# Permutation classes and the jump rates of H₃⁺

## Problem

A model H₃⁺ ion is a rigid equilateral triangle of three labelled classical protons on fixed sites 1, 2, 3 of symmetry $D_{3h}$. It reorients by independent Poisson jumps: a half turn about each twofold axis at rate $w_2$, and a third of a turn in each sense about the threefold axis at rate $w_3$. The proton that started on site $i$ sits on site $g(i)$. Products act from right to left, and $e$ is the identity.

A calculation follows $N$ = 4000 independent trajectories from $g=e$ for a time $t$ = 10 ps. Its results, made for this exercise and rounded, are:

- mean sign of $g$: $s$ = 0.548
- mean number of protons on their starting sites: $f$ = 1.602

(a) Find the classes of $S_n$, their sizes, parities and number. (b) Compare $S_3$ with $D_{3h}$. (c) Infer $w_2$ and $w_3$. (d) Derive their errors.

## Solution

### (a) Classes of $S_n$

A permutation splits into disjoint cycles, $m_k$ of length $k$, with $\sum_k km_k=n$. Its cycle type is $(1^{m_1}2^{m_2}\dots)$.

If $g$ sends $i$ to $j$, then $hgh^{-1}$ sends $h(i)$ to $h(j)$. Conjugation therefore relabels the entries of the cycles and preserves the type. Conversely, write two permutations of equal type one above the other, aligning cycles of equal length. The map $h$ from upper to lower entries conjugates the first into the second. **Two permutations are conjugate if and only if their cycle types agree.**

A fixed pattern of brackets can be filled in $n!$ ways. The permutation is unchanged when a $k$-cycle starts at another of its $k$ entries, or when the $m_k$ cycles of equal length are reordered. The class $C$ thus has size

$$|C|=\frac{n!}{\prod_k k^{m_k}\,m_k!}.$$

A $k$-cycle is a product of $k-1$ transpositions, $(a_1\dots a_k)=(a_1a_k)\cdots(a_1a_2)$. With $c=\sum_k m_k$ cycles, those of length one included,

$$\operatorname{sgn}g=(-1)^{n-c}.$$

Cycle types are the partitions of $n$, so there are $p(n)$ classes. A finite group has as many inequivalent irreducible complex representations (irreps) as classes, hence also $p(n)$.

### (b) $S_3$ and $D_{3h}$

For $n=3$ there are $p(3)=3$ classes:

| Type | Size | Sign $\chi_{A_2}$ | Unmoved protons | $\chi_E$ | Classes of $D_{3h}$ |
|---|---|---|---|---|---|
| $(1^3)$ | 1 | +1 | 3 | 2 | $e$; $\sigma_h$ |
| $(1\,2)$ | 3 | −1 | 1 | 0 | $3C_2$; $3\sigma_v$ |
| $(3)$ | 2 | +1 | 0 | −1 | $2C_3$; $2\sigma_hC_3$ |

The irreps are the trivial $A_1$, the sign $A_2$, and $E$, which remains when $A_1$ is removed from the permutation representation on the sites. Thus $\chi_E$ is the number of unmoved protons minus one. Its norm $(1\cdot4+3\cdot0+2\cdot1)/6=1$ proves irreducibility.

The rotation subgroup $D_3$ realises each permutation once. The reflection $\sigma_h$ commutes with every operation and moves no proton, so $D_{3h}\cong S_3\times\{e,\sigma_h\}$. Each class and each irrep of $S_3$ therefore appears twice, giving six of each, with the irreps even or odd under $\sigma_h$.

### (c) Inversion

A jump $h$ replaces $g$ by $hg$. For an irrep $D$ of dimension $d$, the ensemble mean obeys

$$\frac{\mathrm d\langle D\rangle}{\mathrm dt}=\sum_h w_h\,[D(h)-\mathbb 1]\,\langle D\rangle .$$

The sum of $D(h)$ over a class commutes with every $D(g)$. By Schur's lemma it is a multiple of $\mathbb 1$, and its trace fixes the factor as $|C|\chi(C)/d$. Starting from $g=e$,

$$\langle\chi\rangle=d\,\exp(-\Gamma t),\qquad \Gamma=\sum_C|C|\,w_C\left[1-\frac{\chi(C)}{d}\right].$$

The table gives $\Gamma_{A_2}=6w_2$ and $\Gamma_E=3w_2+3w_3$. Define $u=\langle\chi_E\rangle/2=(f-1)/2$, here 0.301. Then $s=\exp(-6w_2t)$ and $u=\exp[-3(w_2+w_3)t]$, so

$$w_2=-\frac{\ln s}{6t},\qquad w_3=\frac{\ln s-2\ln u}{6t}.$$

Both rates are positive when $0<s<1$ and $0<u<\sqrt s$, which the data satisfy.

### (d) Errors

Both means come from the same trajectories and are correlated. The table shows that $\chi_{A_2}^2=1$, $\chi_{A_2}\chi_E=\chi_E$ and $\chi_E^2=1+\chi_{A_2}+\chi_E$. For $N$ independent trajectories it follows that

$$\operatorname{Var}s=\frac{1-s^2}{N},\qquad \operatorname{Var}u=\frac{1+s+2u-4u^2}{4N},\qquad \operatorname{Cov}(s,u)=\frac{u(1-s)}{N}.$$

To first order in the deviations,

$$\delta w_2=-\frac{1}{6t}\frac{\delta s}{s},\qquad \delta w_3=\frac1{6t}\left(\frac{\delta s}{s}-\frac{2\,\delta u}{u}\right).$$

Averaging the squares and the product gives

$$\sigma_2^2=\frac{1-s^2}{36Nt^2s^2},\qquad \operatorname{Cov}(w_2,w_3)=-\frac{(1-s)^2}{36Nt^2s^2},$$

$$\sigma_3^2=\frac{1}{36Nt^2}\left[\frac{1-s^2}{s^2}+\frac{1+s+2u-4u^2}{u^2}-\frac{4(1-s)}{s}\right].$$

Evaluated at the given means, the model's rates and standard errors are

**$w_2$ = (10.0 ± 0.4) ns⁻¹ and $w_3$ = (30.0 ± 1.1) ns⁻¹,**

with correlation coefficient −0.10.

Rounding $s$ and $f$ by at most $\epsilon$ = 0.0005 shifts $w_2$ by at most $\epsilon/(6ts)$ and $w_3$ by at most $\epsilon(1/s+1/u)/(6t)$, to first order. Each bound is below a tenth of the corresponding standard error.

The difference $w_3-w_2$ has variance $\sigma_2^2+\sigma_3^2-2\operatorname{Cov}(w_2,w_3)$ and equals (20.0 ± 1.2) ns⁻¹. The jump rates of the two classes differ by more than ten standard errors.

Would another observation time have given more precise rates? The plot shows the first-order relative errors $\sigma_2/w_2$ and $\sigma_3/w_3$ against $t$, with the rates held at their inferred values and $N$ = 4000: both grow at short times, when few jumps have occurred, and at long times, when $s$ and $u$ decay towards the sampling noise. The time used, 10 ps, lies between the two shallow minima and gives 4.0% for $w_2$ and 3.8% for $w_3$, so another choice would gain little.

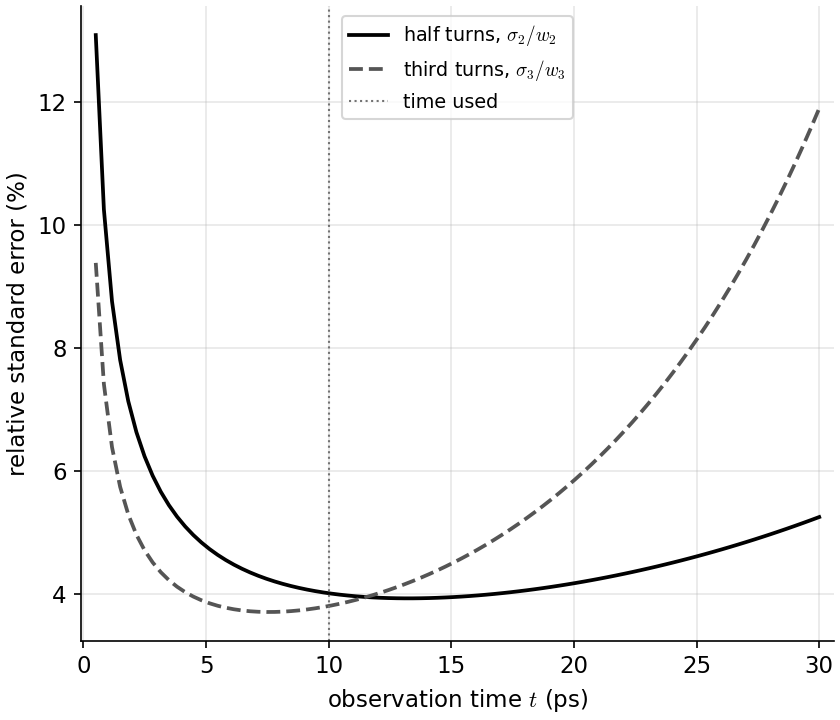

